Let s be a geometry step, y the change of the energy gradient, B the symmetric positive definite model Hessian and M = B⁻¹. Put a = sᵀBs, b = yᵀs ≠ 0, c = yᵀMy and r = 1/b. The subscript + marks updated matrices.

**1. Derive both updates.**

Take b > 0 and W = V², with V symmetric positive definite and Ws = y. Minimise the Frobenius norm of V(M₊ − M)V over symmetric M₊ with M₊y = s.

With the unit vector u = Vs/√b, the constraint reads VM₊Vu = u. This fixes the row and column along u; the minimum leaves the remaining block unchanged. Thus VM₊V = PVMVP + uuᵀ with P = I − uuᵀ, and W cancels:

BFGS: M₊ = (I − r syᵀ)M(I − r ysᵀ) + r ssᵀ.

Exchanging s ↔ y, M ↔ B and W ↔ W⁻¹ gives

DFP: B₊ = (I − r ysᵀ)B(I − r syᵀ) + r yyᵀ.

For BFGS, zᵀM₊z = wᵀMw + r(sᵀz)² with w = z − r(sᵀz)y, which is positive for z ≠ 0 if b > 0. Conversely, yᵀM₊y = b. Positive definiteness therefore survives if and only if b > 0, and by exchange likewise for DFP.

**2. Find the dimensionless parameters.**

The energies a, b, c are invariant under linear coordinate changes. They form two ratios,

κ = b/a and p = ac/b² = 1 + t²,

with real t ≥ 0 by the Cauchy–Schwarz inequality. Choose coordinates with B = I, s = |s|(1, 0) and y = κ|s|(1, t). Directions outside this plane are unchanged; within it,

B₊ = [[κ, κt], [κt, q + κt²]],

where q = 1 for BFGS and q = p for DFP. Hence det B₊/det B = κq, which is b/a for BFGS and c/b for DFP. The eigenvalues λ₁ ≤ λ₂ obey

λ² − (q + κp)λ + κq = 0.

The exchange maps κ → 1/(κp) and λ → 1/λ.

**3. Expand the roots and locate the crossovers.**

- κ → 0: λ₁ ≈ κ(1 − κt²/q) and λ₂ ≈ q + κt².
- κ → ∞: λ₁ ≈ (q/p)[1 − qt²/(κp²)] and λ₂ ≈ κp + qt²/p.

The crossover κ = q/p, where both terms of the trace are equal, minimises (λ₁ + λ₂)²/(λ₁λ₂) = (q + κp)²/(κq), and hence λ₂/λ₁.

- t → 0, κ ≠ 1: the roots are approximately κ + κ²t²/(κ − 1) and q − κt²/(κ − 1).
- t → 0, κ = 1: λ ≈ 1 ± t.
- t → ∞, BFGS: λ₁ ≈ t⁻²[1 − (1 + κ)/(κt²)].
- t → ∞, DFP: λ₁ ≈ [κ/(1 + κ)][1 + κ/((1 + κ)²t²)].

In the last two cases λ₂ = κq/λ₁. The determinants differ by the factor 1 + t², so the methods separate around t = 1.

**4. Evaluate a model.**

A model planar process-gas molecule has two free in-plane coordinates, a stretch and a bend measured as arc length. Assume a harmonic surface with uncoupled force constants 80 and 5 eV/Å², a step s = (0.01, 0.03) Å, and B = βI with the assumed values tabulated below.

Then b = 12.5 meV, p = 4.24 and t = 1.80, while κ = b/(β sᵀs). The crossovers lie at β = yᵀy/b = 53 eV/Å² for BFGS and β = b/sᵀs = 12.5 eV/Å² for DFP. The updated curvatures βλ₁, βλ₂ are:

| β (eV/Å²) | κ | BFGS (eV/Å²) | DFP (eV/Å²) |
|---|---|---|---|
| 1 | 12.5 | 0.232, 53.8 | 0.941, 56.3 |
| 25 | 0.500 | 4.24, 73.8 | 8.82, 150 |
| 1000 | 0.0125 | 12.0, 1040 | 12.4, 4280 |

To leading order, a stiff start (β → ∞) leaves the upper curvature at β in BFGS and raises it to pβ in DFP. Dually, a soft start (β → 0) leaves the lower curvature at β in DFP and reduces it to β/p in BFGS.

Each DFP curvature lies above its BFGS counterpart at every β, as the plot of βλ₁ and βλ₂ shows for the model's fixed step and force constants (p = 4.24). In both methods the upper curvature levels off at yᵀy/b = 53 eV/Å² for a soft start, and the lower one at b/sᵀs = 12.5 eV/Å² for a stiff start. The same two values of β mark the BFGS and DFP crossovers, respectively, where the two branches of that method come closest on the logarithmic scale.

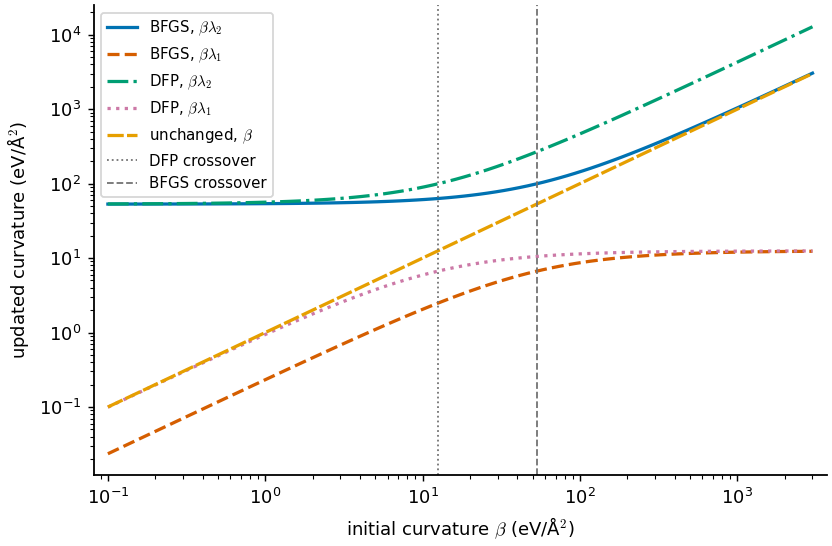

